# Period of a hysteretic insulator–metal relaxation oscillator

## Statement

A constant supply voltage $V_s$ feeds, through a load resistor $R_L$, a capacitor $C$ in parallel with a threshold switch. The switch has an insulating state of resistance $R_i$ and a metallic state of resistance $R_m$. It turns metallic when the voltage $V$ across it rises to $V_h$, and it turns insulating when $V$ falls to $V_l<V_h$. The width of the hysteresis is $\Delta V=V_h-V_l$. For each state $j=i,m$, define a target voltage and a time constant,

$$V_j=V_s\,\frac{R_j}{R_L+R_j},\qquad \tau_j=C\,\frac{R_LR_j}{R_L+R_j}. \tag{1}$$

The following three results hold under premises P1–P4 of the next section.

**Period.** The circuit oscillates if and only if

$$V_i>V_h\qquad\text{and}\qquad V_m<V_l. \tag{2}$$

It then reaches the same periodic orbit from every initial condition in a finite time. The period is the sum of an insulating phase $t_i$ and a metallic phase $t_m$:

$$\boxed{\,T=t_i+t_m=\tau_i\ln\frac{V_i-V_l}{V_i-V_h}+\tau_m\ln\frac{V_h-V_m}{V_l-V_m}\,} \tag{3}$$

**Supply window.** Condition (2) is equivalent to $V_{\rm on}<V_s<V_{\rm off}$, where

$$V_{\rm on}=V_h\left(1+\frac{R_L}{R_i}\right),\qquad V_{\rm off}=V_l\left(1+\frac{R_L}{R_m}\right). \tag{4}$$

The supply voltage $V_{\rm on}$ is called the firing threshold of the circuit.

**Onset.** Define the overdrive $\varepsilon=V_s/V_{\rm on}-1$ and the relative hysteresis $\delta=\Delta V/V_h$. Inside the window,

$$T=\tau_i\ln\frac{\delta}{\varepsilon}+t_{m0}+r. \tag{5}$$

Here $t_{m0}$ is the limit of $t_m$ as $\varepsilon\to0^+$, and the remainder $r$ is positive and of order $\varepsilon$. The period therefore diverges logarithmically at the firing threshold, while the voltage swing stays equal to $\Delta V$.

## Premises and conventions

**P1. Lumped circuit.** An ideal source $V_s>0$ is connected through $R_L>0$ to one node. The capacitor $C>0$ and the switch each connect that node to ground. The quantities $V_s$, $R_L$ and $C$ are constant, $C$ includes all capacitance of the node, and the circuit has no inductance.

**P2. Two ohmic states.** In state $j$ the switch carries the current $V/R_j$ from the node to ground. The resistances are constants with $R_i>R_m>0$.

**P3. Hysteresis rule.** An insulating switch becomes metallic as soon as $V\ge V_h$. A metallic switch becomes insulating as soon as $V\le V_l$. Otherwise the switch keeps its state. The thresholds satisfy $0<V_l<V_h$ and do not depend on time, on the rate of change of $V$, or on earlier cycles.

**P4. Instantaneous switching.** A change of state takes no time and transfers no charge by itself.

By these premises the pair $(V,j)$ specifies the state of the circuit completely. The transition from insulating to metallic is called firing, and the reverse transition is called release. The circuit is said to oscillate if the switch changes state infinitely many times. The frequency is $f=1/T$, and all logarithms are natural.

## Derivation of the period

### Step 1. The circuit equation

The load delivers the current $(V_s-V)/R_L$ to the node. The switch removes $V/R_j$, and by Kirchhoff's current law the difference charges the capacitor:

$$C\frac{dV}{dt}=\frac{V_s-V}{R_L}-\frac{V}{R_j}=\frac{V_s}{R_L}-\frac{R_L+R_j}{R_LR_j}\,V. \tag{6}$$

Multiply both sides by the parallel resistance $R_LR_j/(R_L+R_j)$. The coefficient of $dV/dt$ becomes $\tau_j$, the constant term becomes $V_j$, and the coefficient of $V$ becomes $-1$:

$$\tau_j\frac{dV}{dt}=V_j-V. \tag{7}$$

Thus $V_j$ is the voltage at which the capacitor current would vanish if the switch were held in state $j$. The ratio $R_j/(R_L+R_j)$ increases with $R_j$, so P2 gives $V_i>V_m$ and $\tau_i>\tau_m$.

The right side of (6) is finite in both states, and by P4 a transition moves no charge. The capacitor charge $CV$, and with it $V$, is therefore continuous at each transition. The final voltage of one phase is the initial voltage of the next.

### Step 2. Motion within one state

Let a phase begin at $t=0$ with the voltage $V_a$. Since $V_j$ is constant, the difference $u=V-V_j$ obeys $\tau_j\,du/dt=-u$, whose solution is $u(t)=u(0)\,e^{-t/\tau_j}$. Hence

$$V(t)=V_j+(V_a-V_j)\,e^{-t/\tau_j}=V_a\,e^{-t/\tau_j}+V_j\left(1-e^{-t/\tau_j}\right). \tag{8}$$

The second form is a weighted mean of the starting voltage and the target. The weight of the starting voltage decreases steadily from 1 and is positive at every finite time. If $V_a\ne V_j$, the voltage therefore moves monotonically toward the target, passes once through each value between $V_a$ and $V_j$, and does not reach $V_j$ in finite time.

### Step 3. The transit time

To find when the voltage reaches a level $V_b\ne V_a$, set $V(t)=V_b$ in (8). This gives

$$e^{-t/\tau_j}=\frac{V_j-V_b}{V_j-V_a}.$$

A finite positive solution exists if and only if the right side lies strictly between 0 and 1, that is, if $V_b$ lies strictly between $V_a$ and $V_j$. In that case the transit time is

$$t_j(V_a\to V_b)=\tau_j\ln\frac{V_j-V_a}{V_j-V_b}. \tag{9}$$

### Step 4. The two phases

Suppose that the switch has just released, so that $j=i$ and $V=V_l$. By P3 it stays insulating until the voltage reaches $V_h$. By Step 3 this happens if and only if $V_h$ lies strictly between $V_l$ and $V_i$, which is the condition $V_i>V_h$. Equation (9) with $V_a=V_l$ and $V_b=V_h$ gives

$$t_i=\tau_i\ln\frac{V_i-V_l}{V_i-V_h}=\tau_i\ln\left(1+\frac{\Delta V}{V_i-V_h}\right). \tag{10}$$

The switch then fires. Because the voltage is continuous, the metallic phase begins at $V=V_h$, and it lasts until the voltage reaches $V_l$. This happens if and only if $V_l$ lies strictly between $V_h$ and $V_m$, which is the condition $V_m<V_l$. Put $V_a=V_h$ and $V_b=V_l$ in (9), and change the sign of both the numerator and the denominator:

$$t_m=\tau_m\ln\frac{V_h-V_m}{V_l-V_m}=\tau_m\ln\left(1+\frac{\Delta V}{V_l-V_m}\right). \tag{11}$$

Under condition (2) the argument of each logarithm exceeds 1, so both durations are positive and finite.

### Step 5. Closure of the cycle

At the end of the metallic phase the switch releases, and the circuit is again in the state $(V_l,i)$. Neither (7) nor the rule P3 contains the time explicitly, so the same two phases repeat. The state $(V_l,i)$ does not recur within a cycle, because the voltage rises strictly during the insulating phase and the switch is metallic for the rest of the cycle. The smallest period is therefore $t_i+t_m$, which is (3).

The voltage runs between $V_l$ and $V_h$ whatever the values of $V_s$, $R_L$ and $C$ that satisfy (2). The targets do not contain $C$, and both time constants are proportional to it. Consequently $T$ is proportional to $C$, while condition (2) and the ratio $t_m/T$ are independent of $C$.

### Step 6. Approach from any initial condition

Let (2) hold, and let the initial voltage be $V_0$. There are four cases.

- An insulating switch with $V_0<V_h$ reaches $V_h$ after the finite time $t_i(V_0\to V_h)$ given by (9). It fires into the state $(V_h,m)$, which lies on the cycle.
- A metallic switch with $V_0>V_l$ reaches $V_l$ after the finite time $t_m(V_0\to V_l)$. It releases into the state $(V_l,i)$, which lies on the cycle.
- An insulating switch with $V_0\ge V_h$ fires at once, and the second case applies.
- A metallic switch with $V_0\le V_l$ releases at once, and the first case applies.

Every initial condition thus leads onto the same orbit in finite time. In particular, an insulating switch with an uncharged capacitor first fires at

$$t_1=\tau_i\ln\frac{V_i}{V_i-V_h}. \tag{12}$$

### Step 7. Necessity of the two inequalities

Suppose that $V_i\le V_h$, and let an insulating phase begin below $V_h$. The weighted mean (8) then stays below $V_h$ at all finite times, so the switch does not fire again. Likewise, if $V_m\ge V_l$, a metallic phase that begins above $V_l$ stays above $V_l$, and the switch does not release again. An oscillation needs both transitions to recur, so each inequality in (2) is necessary. Together with Steps 4 to 6, this classifies the long-time behaviour:

| Insulating target | Metallic target | Long-time behaviour |
|---|---|---|
| $V_i>V_h$ | $V_m<V_l$ | oscillation with period (3) |
| $V_i\le V_h$ | $V_m<V_l$ | insulating, with $V\to V_i$ |
| $V_i>V_h$ | $V_m\ge V_l$ | metallic, with $V\to V_m$ |
| $V_i\le V_h$ | $V_m\ge V_l$ | either state persists, according to the initial condition |

## The supply window

Write the targets (1) as $V_j=V_s/(1+R_L/R_j)$. With the definitions (4), their distances from the thresholds are

$$V_i-V_h=\frac{V_s-V_{\rm on}}{1+R_L/R_i},\qquad V_l-V_m=\frac{V_{\rm off}-V_s}{1+R_L/R_m}. \tag{13}$$

The denominators are positive, so (2) is equivalent to $V_{\rm on}<V_s<V_{\rm off}$, as stated.

Let $I_h=V_h/R_i$ be the switch current just before firing, and let $I_l=V_l/R_m$ be the switch current just before release. Then $V_{\rm on}=V_h+R_LI_h$ and $V_{\rm off}=V_l+R_LI_l$, and the width of the window is

$$V_{\rm off}-V_{\rm on}=R_L\,(I_l-I_h)-\Delta V.$$

Since $\Delta V>0$, a supply voltage that sustains oscillation exists if and only if

$$I_l>I_h\qquad\text{and}\qquad R_L>R_{\min}=\frac{\Delta V}{I_l-I_h}. \tag{14}$$

The first inequality is a condition on the switch, and the second is a condition on the load.

Inserting (13) into (10) and (11) displays the dependence of the period on the supply:

$$T=\tau_i\ln\left(1+\frac{a_i}{V_s-V_{\rm on}}\right)+\tau_m\ln\left(1+\frac{a_m}{V_{\rm off}-V_s}\right),\qquad a_j=\Delta V\left(1+\frac{R_L}{R_j}\right). \tag{15}$$

For positive $a$ and $x$,

$$\frac{d^2}{dx^2}\ln\left(1+\frac{a}{x}\right)=\frac{1}{x^2}-\frac{1}{(x+a)^2}>0.$$

Both terms of (15) are therefore strictly convex functions of $V_s$. The first diverges at $V_{\rm on}$ and the second at $V_{\rm off}$. It follows that the period has a single minimum inside the window. Raising the supply shortens the period below that minimum and lengthens it above.

## Behaviour just above the firing threshold

### The logarithmic law

Let (14) hold, and put $V_s=V_{\rm on}(1+\varepsilon)$ with $0<\varepsilon<V_{\rm off}/V_{\rm on}-1$. Both targets are proportional to the supply, and $V_i=V_h$ at $V_s=V_{\rm on}$. Hence

$$V_i=V_h(1+\varepsilon),\qquad V_m=V_{m0}(1+\varepsilon),\qquad V_{m0}=V_{\rm on}\,\frac{R_m}{R_L+R_m}. \tag{16}$$

Because $V_{\rm on}<V_{\rm off}$, equation (13) gives $V_{m0}<V_l$.

With $V_i-V_h=\varepsilon V_h$, the insulating phase (10) becomes

$$t_i=\tau_i\ln\left(1+\frac{\delta}{\varepsilon}\right)=\tau_i\ln\frac{\delta}{\varepsilon}+\tau_i\ln\left(1+\frac{\varepsilon}{\delta}\right). \tag{17}$$

Since $0<\ln(1+x)<x$ for $x>0$, the last term lies between $0$ and $\tau_i\varepsilon/\delta$.

The metallic phase (11) has the finite limit

$$t_{m0}=\tau_m\ln\frac{V_h-V_{m0}}{V_l-V_{m0}}. \tag{18}$$

Its derivative with respect to the target is

$$\frac{\partial t_m}{\partial V_m}=\tau_m\left(\frac{1}{V_l-V_m}-\frac{1}{V_h-V_m}\right)=\frac{\tau_m\,\Delta V}{(V_h-V_m)(V_l-V_m)}. \tag{19}$$

For $V_m<V_l$ this derivative is positive and increases with $V_m$. By the mean value theorem, $t_m-t_{m0}$ is positive and smaller than the shift $V_m-V_{m0}=\varepsilon V_{m0}$ multiplied by the derivative at the upper end $V_m$. Adding the two phases gives (5), with

$$0<r<B,\qquad B=\varepsilon\left[\frac{\tau_i}{\delta}+\frac{\tau_m\,V_{m0}\,\Delta V}{(V_h-V_m)(V_l-V_m)}\right]. \tag{20}$$

The bracket tends to a finite value as $\varepsilon\to0^+$, so $r$ is of order $\varepsilon$. This completes the proof of the onset law.

Dividing (5) by $\tau_i\ln(1/\varepsilon)$ shows that the frequency tends to zero as

$$f\sim\frac{1}{\tau_i\ln(1/\varepsilon)}\qquad(\varepsilon\to0^+).$$

In the same limit, each tenfold reduction of the overdrive lengthens the period by $\tau_i\ln10$. Conversely, solving (17) for the overdrive gives $\varepsilon=\delta/(e^{t_i/\tau_i}-1)$. At fixed $\tau_i$, the overdrive needed for a long insulating phase thus decreases exponentially with the length of that phase.

### Sensitivity to the supply and to the upper threshold

Differentiating (10) with respect to its target gives

$$\frac{\partial t_i}{\partial V_i}=-\frac{\tau_i\,\Delta V}{(V_i-V_l)(V_i-V_h)}.$$

The time constants do not depend on the supply, and $V_s\,\partial V_j/\partial V_s=V_j$. Use the chain rule with (16) and (19), noting that $V_i-V_l=V_h(\delta+\varepsilon)$. The relative sensitivity of the period to the supply is then

$$S=\frac{\partial\ln T}{\partial\ln V_s}=\frac{1}{T}\left[-\frac{\tau_i\,\delta\,(1+\varepsilon)}{\varepsilon\,(\delta+\varepsilon)}+\frac{\tau_m\,V_m\,\Delta V}{(V_h-V_m)(V_l-V_m)}\right]. \tag{21}$$

As $\varepsilon\to0^+$, the first term in the bracket behaves as $-\tau_i/\varepsilon$ and the second stays finite. Hence $S\sim-1/[\varepsilon\ln(1/\varepsilon)]$, which diverges.

Now compare switches that differ in $V_h$, with the supply and all other parameters fixed. Differentiating (3) gives

$$\frac{\partial T}{\partial V_h}=\frac{\tau_i}{V_i-V_h}+\frac{\tau_m}{V_h-V_m}=\frac{\tau_i}{\varepsilon V_h}+\frac{\tau_m}{V_h-V_m}. \tag{22}$$

This derivative also diverges at onset. By (2), a switch whose upper threshold is higher by $\varepsilon V_h$ or more does not oscillate at that supply.

### The current pulse

During the metallic phase the switch current falls from $V_h/R_m$ to $V_l/R_m$. To find the charge it carries, write (7) as $V=V_m-\tau_m\,dV/dt$ and integrate over the phase, in which the voltage changes by $-\Delta V$:

$$Q_m=\frac{1}{R_m}\int_0^{t_m}V\,dt=\frac{V_m\,t_m+\tau_m\,\Delta V}{R_m}. \tag{23}$$

As $\varepsilon\to0^+$, this tends to the finite value $(V_{m0}t_{m0}+\tau_m\Delta V)/R_m$. On approach to the firing threshold the pulses therefore keep their height and approach a fixed duration and charge, while their spacing diverges and the fraction $t_m/T$ tends to zero.

## Numerical illustration: a model VO₂ oscillator just above threshold

Represent the VO₂ element by a switch obeying P2–P4, with the assumed resistances $R_i$ = 100 kΩ and $R_m$ = 1 kΩ and the assumed thresholds $V_h$ = 2.0 V and $V_l$ = 0.5 V. The results below belong to this model and are not properties of the material. The circuit has the given values $R_L$ = 20 kΩ and $C$ = 1 nF, and it is driven at the overdrive $\varepsilon$ = 0.01.

**Window.** The currents before firing and before release are $I_h$ = 0.020 mA and $I_l$ = 0.50 mA. Equation (14) gives $R_{\min}$ = 3.125 kΩ, which is below the chosen load. By (4) the circuit oscillates for supplies between $V_{\rm on}$ = 2.40 V and $V_{\rm off}$ = 10.5 V. The chosen overdrive corresponds to $V_s$ = 2.424 V.

**Period.** Equation (1) gives the targets $V_i$ = 2.02 V and $V_m$ = 0.115 V, which satisfy (2). The time constants are $\tau_i$ = 16.7 µs and $\tau_m$ = 0.952 µs. From (10) and (11), the phases last $t_i$ = 72.18 µs and $t_m$ = 1.51 µs. The period is therefore $T$ = 73.69 µs, and the frequency is $f$ = 13.6 kHz. Starting insulating with an uncharged capacitor, the switch first fires after $t_1$ = 76.9 µs, according to (12).

**Pulse.** The switch is metallic for 2.05 % of each cycle. Its current peaks at 2.0 mA, and by (23) each pulse carries $Q_m$ = 1.60 nC.

**Onset law.** With $\delta$ = 0.75 and $t_{m0}$ = 1.51 µs, the logarithmic form $T_{\log}=\tau_i\ln(\delta/\varepsilon)+t_{m0}$ gives 73.47 µs. The remainder is $r$ = 0.2230 µs, below the bound $B$ = 0.2245 µs of (20). For the same circuit at four overdrives, (3) and the logarithmic form give:

| $\varepsilon$ | $V_s$ (V) | $t_m$ (µs) | $T$ (µs) | $T_{\log}$ (µs) |
|---|---|---|---|---|
| 0.1 | 2.64000 | 1.534 | 37.20 | 35.09 |
| 0.01 | 2.42400 | 1.514 | 73.69 | 73.47 |
| 0.001 | 2.40240 | 1.512 | 111.87 | 111.85 |
| 0.0001 | 2.40024 | 1.511 | 150.22 | 150.22 |

From the first row to the last, the period grows by a factor of 4.04, while the metallic phase shortens by 1.5 %. The last two periods differ by 38.36 µs, compared with the limiting step $\tau_i\ln10$ = 38.38 µs.

The period $T$ of (3) is plotted against the overdrive on a logarithmic axis, together with $T_{\log}$ and the metallic phase $t_m$, for the same switch with $R_L$ = 20 kΩ and $C$ = 1 nF. As $\varepsilon$ decreases, $T$ approaches from above the straight line $T_{\log}$, which rises by 38.38 µs for each tenfold reduction; the gap between them is the remainder $r$. The metallic phase stays short and tends to $t_{m0}$ = 1.51 µs, so the growth of the period comes entirely from the insulating phase.

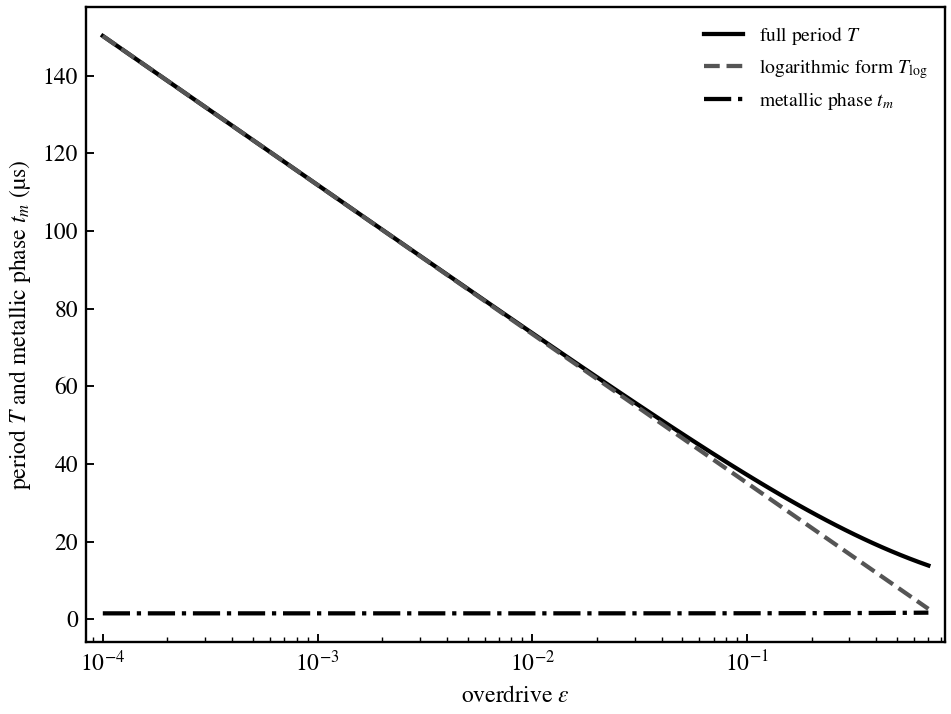

**Sensitivity.** At $\varepsilon$ = 0.01, equation (21) gives $S$ = −22.5. The negative sign places the operating point below the supply of minimum period. Equation (22) gives $\partial T/\partial V_h$ = 0.834 µs per mV, and an upper threshold higher by 20 mV stops the oscillation at this supply.